# Charge variance of a dust grain in a depositing plasma

I derive the stationary variance of the charge on a spherical grain that collects electrons and singly charged positive ions one at a time. Orbit mechanics gives the two collection rates, the rates define a random walk of the charge, and an expansion of that walk for large grain capacitance gives the variance.

## 1. Conventions and premises

I use SI units and write temperatures as energies, so that $T$ stands for $k_\mathrm{B}T$. The elementary charge $e$ is positive. The grain carries the charge $-Ze$, where the integer $Z$ counts excess electrons and is positive for a negative grain. The electric potential is zero far from the grain. Angle brackets denote averages over the distribution of $Z$.

My premises are these.

1. **Grain.** The grain is a sphere whose radius $a$ is held fixed while the charge fluctuates. Its charge is spherically symmetric, and its surface potential has the unscreened Coulomb value $-Ze/(4\pi\varepsilon_0 a)$. An approaching particle does not polarise it.
2. **Plasma.** Far from the grain the electrons are Maxwellian, without drift, with density $n_e$, mass $m_e$ and temperature $T_e$. The positive ions are singly charged and Maxwellian, without drift. Ion species $s$ has density $n_s$ and mass $m_s$, and all species share the temperature $T_i$. The grain does not alter these densities and temperatures.
3. **Orbit-limited collection.** Particles approach without collisions in a static central potential. No barrier of the effective radial potential outside the grain turns back a particle whose energy and angular momentum allow it to be at the surface.
4. **Charge transfer.** Every electron or positive ion that reaches the surface delivers its charge. Nothing else changes $Z$: the grain emits no electrons, collects no negative ions and gains no charge from depositing neutrals.
5. **Independent arrivals.** Captures are instantaneous, independent random events. Their rates are those for the charge present just before the capture.

By premise 1, the potential energy of an electron at the surface is

$$
W=Z\epsilon,\qquad \epsilon=\frac{e^2}{4\pi\varepsilon_0 a}. \tag{1}
$$

For a negative grain $W$ is positive. It is the barrier that an electron has to climb, and a positive ion at the surface has the potential energy $-W$. The energy $\epsilon$ is the change of the barrier per captured electron. By Gauss's law the field outside a spherically symmetric charge does not depend on the permittivity of the sphere, so (1) holds for a dielectric grain as well as for a conducting one.

## 2. Collection rates

### Cross section

I take a particle of mass $m$ with speed $v$, kinetic energy $K=mv^2/2$ and impact parameter $b$ far from the grain. Let $U$ be its potential energy at the surface. The orbit with the largest impact parameter that still reaches the grain touches it tangentially, with some speed $v_a$. Conservation of angular momentum and of energy along this orbit gives

$$
mvb=mv_a a,\qquad \tfrac12 mv_a^2=K-U .
$$

Eliminating $v_a$, I find $b^2=a^2(1-U/K)$. By premise 3 all smaller impact parameters lead to capture, so the cross section is

$$
A(K)=\pi a^2\left(1-\frac{U}{K}\right)\quad\text{for } K>\max(U,0). \tag{2}
$$

A repelled particle with $K<U$ cannot reach the surface, and its cross section is zero.

### Maxwellian average

The normalised Maxwellian distribution of kinetic energy is

$$
f(K)=\frac{2}{\sqrt{\pi}}\,\frac{K^{1/2}}{T^{3/2}}\,e^{-K/T}.
$$

Multiplying it by the speed $v=\sqrt{2K/m}$ gives

$$
v f(K)=\bar v\,\frac{K}{T^2}\,e^{-K/T},\qquad \bar v=\sqrt{\frac{8T}{\pi m}} .
$$

The factor after $\bar v$ integrates to one, so $\bar v$ is the mean speed. A species of density $n$ is captured at the rate $n\int A\,v f\,dK$. With (2), this rate is

$$
\pi a^2 n\bar v\int_{\max(U,0)}^{\infty}\frac{K-U}{T^2}\,e^{-K/T}\,dK .
$$

For a repelled species, $U>0$, I substitute $K'=K-U$. The factor $e^{-U/T}$ comes out, and the remaining integral of $K'e^{-K'/T}/T^2$ equals one. For an attracted species, $U<0$, the lower limit is zero. The term in $K$ then gives one, and the term in $U$ gives $|U|/T$.

I write $\lambda(Z)$ for the electron capture rate, which takes $Z$ to $Z+1$, and $\mu(Z)$ for the total ion capture rate, which takes $Z$ to $Z-1$. For $Z\ge 0$, electrons have $U=W$ and ions have $U=-W$, so

$$
\lambda(Z)=\nu_e\,e^{-Z\epsilon/T_e},\qquad
\mu(Z)=\nu_i\left(1+\frac{Z\epsilon}{T_i}\right). \tag{3}
$$

The prefactors are the capture rates of an uncharged grain:

$$
\nu_e=\pi a^2 n_e\sqrt{\frac{8T_e}{\pi m_e}},\qquad
\nu_i=\pi a^2\sum_s n_s\sqrt{\frac{8T_i}{\pi m_s}} . \tag{4}
$$

The ion species combine into one rate because they share the factor $1+W/T_i$, and because each changes $Z$ by the same step. For a positive grain, $Z<0$, the attracted and repelled species change places:

$$
\lambda(Z)=\nu_e\left(1+\frac{|Z|\epsilon}{T_e}\right),\qquad
\mu(Z)=\nu_i\,e^{-|Z|\epsilon/T_i}. \tag{5}
$$

## 3. The charge at which the rates balance

Three dimensionless parameters fix the ratio of the rates at every $Z$:

$$
R=\frac{\nu_e}{\nu_i},\qquad \theta=\frac{T_i}{T_e},\qquad
\Omega=\frac{T_e}{\epsilon}=\frac{4\pi\varepsilon_0 aT_e}{e^2}. \tag{6}
$$

The number $\Omega$ is the count of electrons that raises the barrier by $T_e$. I add the premise $R>1$, which says that an uncharged grain collects electrons faster than ions.

Treating $Z$ as continuous for the moment, I define $Z_0$ by $\lambda(Z_0)=\mu(Z_0)$, and I put $W_0=Z_0\epsilon$ and $x_0=W_0/T_e=Z_0/\Omega$. With (3) the balance reads

$$
R\,e^{-x_0}=1+\frac{x_0}{\theta}. \tag{7}
$$

As $x_0$ rises from zero, the left side falls monotonically from $R$ to zero and the right side rises monotonically from one. For $R>1$ there is therefore a single positive root, and the grain is negative at balance.

To solve (7), I introduce

$$
u=\theta+x_0=\frac{T_i+W_0}{T_e}.
$$

Multiplying (7) by $\theta e^{u}$ turns it into $ue^{u}=R\theta e^{\theta}$. Hence

$$
u=\mathcal L\!\left(R\theta e^{\theta}\right),\qquad W_0=T_e\,(u-\theta), \tag{8}
$$

where $\mathcal L$ is the principal branch of the Lambert function, the inverse of $u\mapsto ue^u$ for positive $u$.

The area $\pi a^2$ cancels from $R$, and $\theta$ does not contain $a$. In a given plasma, $W_0$ is thus independent of the radius, while $Z_0=\Omega x_0$ is proportional to it.

I call the common rate at balance $J=\lambda(Z_0)=\mu(Z_0)$ and the departure from balance $y=Z-Z_0$. Dividing each rate in (3) by its value at $Z_0$ gives, for $Z\ge0$ and without approximation,

$$
\lambda=J\,e^{-y/\Omega},\qquad \mu=J\left(1+\frac{y}{u\Omega}\right). \tag{9}
$$

An excess of electrons on the grain lowers the electron rate and raises the ion rate. Both changes drive the charge back toward $Z_0$.

## 4. The master equation

By premise 5, the probability $P(Z,t)$ changes through single steps. State $Z$ is entered from $Z-1$ by electron capture and from $Z+1$ by ion capture, and it is left by either kind of capture:

$$
\frac{\partial P(Z)}{\partial t}=\lambda(Z-1)P(Z-1)+\mu(Z+1)P(Z+1)-\left[\lambda(Z)+\mu(Z)\right]P(Z). \tag{10}
$$

I multiply (10) by $Z$, sum over all integers and shift the summation index in the first two terms. Each electron capture then contributes $+1$ and each ion capture $-1$, so

$$
\frac{d\langle Z\rangle}{dt}=\langle\lambda-\mu\rangle. \tag{11}
$$

The same operation with $Z^2$ has the increments $2Z+1$ and $-2Z+1$. Subtracting $d\langle Z\rangle^2/dt$ gives

$$
\frac{d\,\mathrm{Var}\,Z}{dt}=2\left\langle\left(Z-\langle Z\rangle\right)(\lambda-\mu)\right\rangle+\langle\lambda+\mu\rangle .
$$

The difference of the rates supplies the restoring term, and their sum supplies the noise. Because $\lambda$ is exponential in $Z$, these two equations involve moments of all orders. I close them by an expansion in $\Omega$.

## 5. The linear-noise limit

My last premise is that $\Omega$ is large, and I take the limit $\Omega\to\infty$ at fixed $R$ and $\theta$. This is the limit of a large grain in a given plasma. I scale the departure from balance as

$$
y=\Omega^{1/2}\,\xi
$$

and describe the distribution by a smooth density $\Pi(\xi,t)$. The scaling is consistent if the equation for $\Pi$ has a limit free of $\Omega$, which I now show. The state $Z=0$ lies at $\xi=-x_0\Omega^{1/2}$ and recedes to minus infinity, so the rates to be expanded are those of (9).

Taylor expansion of the shifted terms in (10) gives

$$
\frac{\partial P}{\partial t}=-\frac{\partial}{\partial Z}\left[(\lambda-\mu)P\right]+\frac12\frac{\partial^2}{\partial Z^2}\left[(\lambda+\mu)P\right]-\dots \tag{12}
$$

Odd derivatives act on the difference of the rates and even derivatives on their sum. From (9),

$$
\lambda-\mu=-\frac{J}{\Omega^{1/2}}\left(1+\frac1u\right)\xi+O\!\left(\frac{J}{\Omega}\right),\qquad
\lambda+\mu=2J+O\!\left(\frac{J}{\Omega^{1/2}}\right).
$$

I abbreviate the reciprocal of the restoring coefficient as

$$
p=\frac{u}{1+u}=\frac{T_i+W_0}{T_e+T_i+W_0},\qquad 0<p<1. \tag{13}
$$

Each derivative with respect to $Z$ equals $\Omega^{-1/2}$ times a derivative with respect to $\xi$. The first term of (12) has one derivative and a rate difference of order $J\Omega^{-1/2}$, so it is of order $J/\Omega$. The second term has two derivatives and a rate sum of order $J$, so it is of the same order. The corrections to these two terms are of order $J\Omega^{-3/2}$, and the third and fourth derivatives enter at order $J\Omega^{-2}$. Keeping the leading order, I obtain

$$
\frac{\Omega}{J}\frac{\partial\Pi}{\partial t}=\frac1p\frac{\partial}{\partial\xi}(\xi\Pi)+\frac{\partial^2\Pi}{\partial\xi^2}. \tag{14}
$$

In the scaled time $Jt/\Omega$ this equation contains no $\Omega$. It has a linear drift and a constant diffusion coefficient, and it is what I mean by the linear-noise approximation.

I multiply (14) by $\xi$ and by $\xi^2$ in turn and integrate by parts, with $\Pi$ decaying at infinity. The results are

$$
\frac{\Omega}{J}\frac{d\langle\xi\rangle}{dt}=-\frac{\langle\xi\rangle}{p},\qquad
\frac{\Omega}{J}\frac{d\langle\xi^2\rangle}{dt}=-\frac{2\langle\xi^2\rangle}{p}+2 . \tag{15}
$$

The mean departure decays to zero with the relaxation time

$$
\tau=\frac{\Omega p}{J}, \tag{16}
$$

and the second moment tends to $\langle\xi^2\rangle=p$. The stationary density is the Gaussian $\Pi\propto e^{-\xi^2/2p}$, for which the flux $-\xi\Pi/p-\partial\Pi/\partial\xi$ in (14) vanishes.

Returning to $Z$, I have the linear-noise variance $\sigma_Z^2=\Omega\langle\xi^2\rangle=\Omega p$. With (6) and (13), it is

$$
\boxed{\;\sigma_Z^2=\frac{4\pi\varepsilon_0 a}{e^2}\,\frac{T_e\,(T_i+W_0)}{T_e+T_i+W_0}\;} \tag{17}
$$

Here $W_0=Z_0e^2/(4\pi\varepsilon_0a)$ is the positive barrier given by (8). The result holds under premises 1 to 5, for $R>1$, and to leading order in large $\Omega$.

## 6. Consequences

### The two restoring mechanisms

I define an effective temperature by

$$
\frac{1}{T_*}=\frac1{T_e}+\frac1{T_i+W_0}.
$$

Then (17) reads $\sigma_Z^2=T_*/\epsilon$. The first term in $1/T_*$ is the magnitude of the logarithmic slope of the electron rate with respect to $W$, and the second is that of the ion rate. The two slopes add, so $T_*$ is smaller than both $T_e$ and $T_i+W_0$.

### Dependence on radius

Dividing $\sigma_Z$ by $Z_0=W_0/\epsilon$ gives

$$
\frac{\sigma_Z}{Z_0}=\frac{\sqrt{\epsilon T_*}}{W_0}=\frac{1}{W_0}\sqrt{\frac{e^2T_*}{4\pi\varepsilon_0}}\;a^{-1/2}. \tag{18}
$$

At fixed plasma densities and temperatures, neither $W_0$ nor $T_*$ depends on $a$. The mean charge therefore grows as $a$, its standard deviation grows as $a^{1/2}$, and the relative fluctuation falls as $a^{-1/2}$.

### Correlation time

Given a departure $y(0)$, the first equation of (15) makes the expected departure at a later time $y(0)e^{-t/\tau}$. I multiply by $y(0)$ and average over the stationary distribution. Since a stationary autocorrelation is even in time,

$$
\langle y(t)\,y(0)\rangle=\sigma_Z^2\,e^{-|t|/\tau}.
$$

Equation (16) can be written $\sigma_Z^2=J\tau$, so the variance equals the mean number of electrons captured in one relaxation time. As $J\propto a^2$ and $\sigma_Z^2\propto a$, the correlation time varies as $1/a$. Multiplying all densities by a common factor leaves $R$, and hence the variance, unchanged, and it divides $\tau$ by that factor.

### Dependence on plasma composition

At fixed temperatures and radius, the densities and ion masses enter (17) through $R$ alone. The logarithm of (7) is $\ln R=x_0+\ln(u/\theta)$. Differentiating at fixed $\theta$, with $du=dx_0$, gives $d\ln R=(1+1/u)\,dx_0$. From (13), $dp/du=(1+u)^{-2}=(1-p)^2$. Therefore

$$
\frac{\partial x_0}{\partial\ln R}=p,\qquad
\frac{\partial p}{\partial\ln R}=p\,(1-p)^2,\qquad
\frac{\partial\ln\sigma_Z^2}{\partial\ln R}=(1-p)^2. \tag{19}
$$

Lowering the ratio of electron to ion density lowers $R$, and with it both the mean charge and the variance. Replacing light ions by heavier ones at the same density raises both.

The plot below shows the scaled variance $\sigma_Z^2/\Omega=p$ from (8) and (13) against $R$ at $\theta$ = 1, 0.1 and 0.0133, with a point for the model grain of section 8. Each curve starts from $\theta/(1+\theta)$ at $R=1$ and rises monotonically while staying below one. At large $R$ the curves flatten and draw together, so the variance depends only weakly on the plasma composition and on the ion temperature.

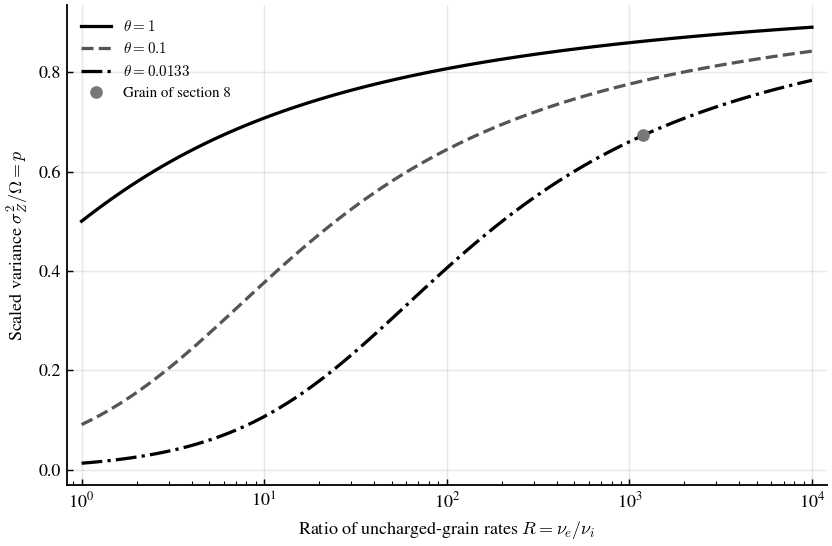

### Ratio of variance to mean

The ratio of variance to mean is

$$
\frac{\sigma_Z^2}{Z_0}=\frac{T_*}{W_0}.
$$

A Poisson distribution has the ratio one. The grain charge is narrower than that when $T_e(T_i+W_0)<W_0(T_e+T_i+W_0)$, which simplifies to $W_0(T_i+W_0)>T_eT_i$.

## 7. The discrete distribution and the first correction

To find the error of (17) at finite $\Omega$, I return to integer $Z$. The net probability flow from $Z$ to $Z+1$ is $\lambda(Z)P(Z)-\mu(Z+1)P(Z+1)$. In a stationary state, (10) says that this flow is the same for every $Z$. For a distribution with finite mean rates it tends to zero at large $|Z|$, so it vanishes everywhere:

$$
\frac{P(Z+1)}{P(Z)}=\frac{\lambda(Z)}{\mu(Z+1)}. \tag{20}
$$

For $Z\ge0$ the right side is $Re^{-Z/\Omega}/[1+(Z+1)/(\theta\Omega)]$. I multiply these ratios from $0$ to $Z-1$. The exponents add to $-Z(Z-1)/(2\Omega)$, and the denominators form a ratio of gamma functions:

$$
P(Z)=P(0)\,(R\theta\Omega)^Z\,e^{-Z(Z-1)/(2\Omega)}\,\frac{\Gamma(1+\theta\Omega)}{\Gamma(Z+1+\theta\Omega)}. \tag{21}
$$

Both tails are bounded by geometric series. By (3) and (5), the ratio (20) decreases with $Z$, from arbitrarily large values at negative $Z$ toward zero at positive $Z$. If it has the value $r<1$ at some $Z=N$, the probability of $Z>N$ is at most $P(N)\,r/(1-r)$. Likewise, if $P(M-1)/P(M)=q<1$ at some $M$, the probability of $Z<M$ is at most $P(M)\,q/(1-q)$. The distribution is thus normalisable, and all its moments exist.

On both branches, (3) and (5), the ratio (20) is $R$ times a factor independent of $R$. At fixed $\theta$ and $\Omega$ it follows that

$$
P(Z)=\frac{R^Zw(Z)}{\sum_{Z'}R^{Z'}w(Z')},
$$

with weights $w$ that do not contain $R$. Differentiation gives $\partial P/\partial\ln R=(Z-\langle Z\rangle)P$. Multiplying by $Z$ and summing, I obtain an identity valid for every $\Omega$:

$$
\mathrm{Var}\,Z=\frac{\partial\langle Z\rangle}{\partial\ln R}. \tag{22}
$$

With the leading mean $\langle Z\rangle=\Omega x_0$, equations (19) and (22) give $\mathrm{Var}\,Z=\Omega p$, which is (17) again.

The next term of the mean now yields the next term of the variance. In the stationary state (11) requires $\langle\lambda\rangle=\langle\mu\rangle$. I insert (9) and expand the exponential:

$$
1-\frac{\langle y\rangle}{\Omega}+\frac{\langle y^2\rangle}{2\Omega^2}-\dots=1+\frac{\langle y\rangle}{u\Omega}.
$$

Since $y$ is of order $\Omega^{1/2}$, the omitted terms are of order $\Omega^{-3/2}$ or smaller. With $\langle y^2\rangle=\Omega p$ at leading order, the terms of order $1/\Omega$ give $\langle y\rangle/p=p/2$. I substitute this mean into (22) and differentiate the expansion term by term, using (19):

$$
\langle Z\rangle=Z_0+\frac{p^2}{2}+\dots,\qquad
\mathrm{Var}\,Z=\Omega p+p^2(1-p)^2+\dots \tag{23}
$$

The dots stand for terms that vanish as $\Omega\to\infty$. Because $0<p<1$, the first correction to the mean is less than half an electron. Because $p(1-p)\le1/4$, the first correction to the variance is at most $1/16$.

## 8. Numerical illustration: a silica grain in an oxygen–TEOS plasma

I take a silica sphere of diameter 100 nm, so that $a$ = 50 nm, in a plasma of oxygen and tetraethoxysilane (TEOS). By premise 1, no material property of silica enters. The plasma is a model with the following assumed parameters, and the results are those of this model.

- The assumed temperatures are $T_e$ = 3 eV and $T_i$ = 0.04 eV.
- The assumed total density of positive ions is 10¹⁶ m⁻³, and the assumed electron density is 5 × 10¹⁵ m⁻³. Negative ions, which are not collected, make up the difference.
- I assume two positive species. A fraction 0.2 of the ions is $\mathrm{Si(OC_2H_5)_4^+}$, of mass 208 amu, and the rest is $\mathrm{O_2^+}$, of mass 32 amu.

Equation (1) gives $\epsilon$ = 28.8 meV. From (4), the uncharged grain collects electrons at the rate $\nu_e$ = 4.55 × 10⁷ s⁻¹ and ions at the rate $\nu_i$ = 3.82 × 10⁴ s⁻¹. The parameters (6) are then $R$ = 1190, $\theta$ = 0.0133 and $\Omega$ = 104, and the condition $R>1$ is met. Equations (8), (13) and (16) to (18) give the following values.

| Quantity | Value |
|---|---|
| Barrier $W_0$ | 6.13 eV |
| Charge number at balance $Z_0$ | 212.9 |
| Factor $p$ | 0.673 |
| Effective temperature $T_*$ | 2.02 eV |
| Variance $\sigma_Z^2$ | 70.1 |
| Standard deviation $\sigma_Z$ | 8.37 |
| Relative fluctuation $\sigma_Z/Z_0$ | 3.93 % |
| Capture rate of each sign $J$ | 5.90 × 10⁶ s⁻¹ |
| Correlation time $\tau$ | 1.19 × 10⁻⁵ s |

The ratio of variance to mean is 0.329, so the distribution is narrower than a Poisson distribution of the same mean. By (19), the logarithmic sensitivity of the variance to the assumed electron density is $(1-p)^2$ = 0.107. For an assumed radial growth rate by deposition of $\dot a$ = 1 nm/s, the radius that premise 1 holds fixed changes in one correlation time by the fraction $\dot a\tau/a$ = 2.4 × 10⁻⁷.

I check the expansion by summing the discrete distribution (21) from $M$ = 165 to $N$ = 265. The two geometric bounds of section 7 on the omitted probability add up to 2.4 × 10⁻⁹. The summed mean exceeds $Z_0$ by 0.226, and (23) predicts $p^2/2$ = 0.226. The summed variance is 70.140, against 70.092 from (17). Their difference is 0.0484, and (23) predicts $p^2(1-p)^2$ = 0.0485.

For this grain, (17) thus reproduces the variance of the discrete process to better than one part in a thousand. The model grain carries on average 213 excess electrons, with a standard deviation of 8.4 electrons, or 3.9 % of its charge.